A current pushes atoms along a metal line with blocked ends, so tension builds up at the cathode, where they leave. The curves come from a stress-diffusion model of a thin copper-like line in an elastic matrix at 573 K, with round parameter values. The threshold of 200 MPa is a chosen stress rise, and the times end there: the growth of a void is not included. In (b) the matrix has the shear modulus $G=30$ GPa, as in (a).

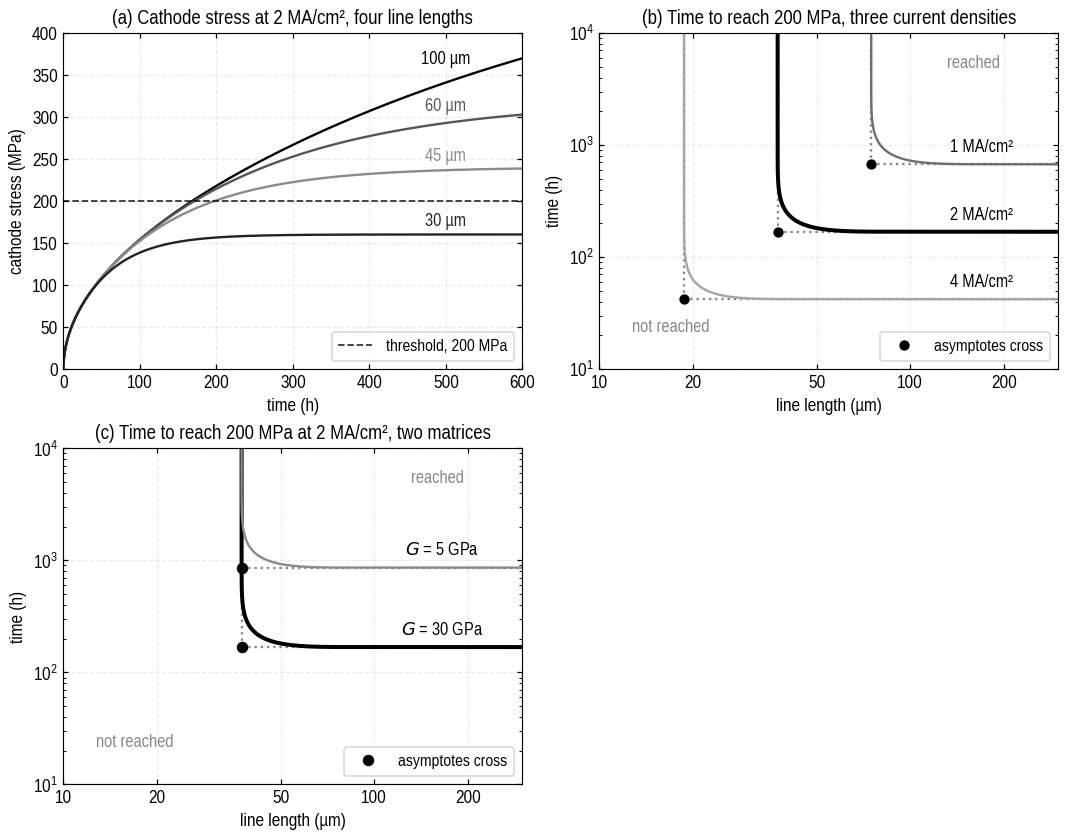

**1. How can the 30 µm curve in (a), which never reaches the threshold, tell you the shortest line that does?**

Read its plateau. There the flow has stopped: the stress gradient pushes atoms back as hard as the current drives them forward. This balance fixes the gradient, so the final cathode stress is proportional to line length. Multiply 30 µm by 200 MPa and divide by your plateau value. The result, between 37 and 38 µm, is the critical length $L_c$, where the thick curve in (b) turns vertical.

**2. In (b), follow the black dots from 4 to 1 MA/cm². How do their two coordinates scale, and what stays constant?**

The fourfold increase in length comes with a sixteenfold increase in time. The dots lie on a line of slope 2, the mark of diffusion.

Each dot combines two different experiments. Its length $L_c$ comes from finding which short lines stay below the threshold forever. Its time $t_c$ comes from timing how soon long lines reach the threshold, on the flat part of the curve. Let $g$ be the wind force per atomic volume, $\sigma_c$ the threshold and $\kappa$ the stress diffusivity. The final cathode stress is $gL/2$, while in a long line the stress first rises as $2g\sqrt{\kappa t/\pi}$. Setting each equal to $\sigma_c$ and eliminating $\sigma_c/g$ gives

$$\kappa=\frac{\pi L_c^2}{16\,t_c}.$$

Neither the wind force nor the threshold is needed. For 1 MA/cm², the dot at about 75 µm and 670 h gives $\kappa\approx1.65$ µm²/h. The other two dots give the same value within reading error.

**3. In (c), the softer matrix raises the floor but leaves the vertical edge in place. Why, and why is the delay not sixfold, like the change in $G$?**

The edge is set by a balance of forces, which doesn't depend on how many atoms had to move to reach it. The floor does depend on that number. In a soft matrix the hole around the metal shrinks more easily when atoms leave, so more must go before the tension reaches 200 MPa.

Divide the upper floor by the lower one: the ratio is clearly below 6. A missing atom's volume is made up in two ways, by the hole closing in and by the metal expanding. Their compliances add:

$$\frac1B=\frac1K+\frac1G,$$

where $K$ is the bulk modulus of the metal and $B$ the effective stiffness. Only the matrix term changes sixfold; the metal's share stays the same. With the atomic diffusivity $D$, $g$ and $\sigma_c$ fixed, the delay is the ratio of the two values of $B$.

**4. Suppose the atomic diffusivity in the line is known independently: $D=1.2\times10^{-13}$ cm²/s. Can the dots in (b) then yield an elastic modulus, though nobody has loaded the line mechanically?**

Yes. Stress spreads faster than atoms do, because a small transfer of atoms already changes the stress strongly. The ratio of the two diffusivities measures this stiffness against thermal energy:

$$\frac{\kappa}{D}=\frac{B\Omega}{k_BT},$$

with atomic volume $\Omega=0.012$ nm³ and $k_BT=0.0494$ eV. The value from question 2 is $4.6\times10^{-12}$ cm²/s, so $\kappa/D\approx38$ and

$$B\approx\frac{38\times0.0494\ \text{eV}}{0.012\ \text{nm}^3}\approx156\ \text{eV/nm}^3\approx25\ \text{GPa}.$$

The elastic route agrees: $K=140$ GPa and $G=30$ GPa combine to 24.7 GPa. A critical length and a time to the threshold stress, joined with a diffusivity, thus give the stiffness of metal and matrix together. The clock must stop at the threshold: a time to electrical failure also includes void growth and would make $B$ too small. The diffusivity needs the most care. If it is calculated from an activation energy, an error of 0.05 eV there changes $D$, and with it $B$, nearly threefold, whereas an error of 5% in $L_c$ shifts $B$ by only about 10%.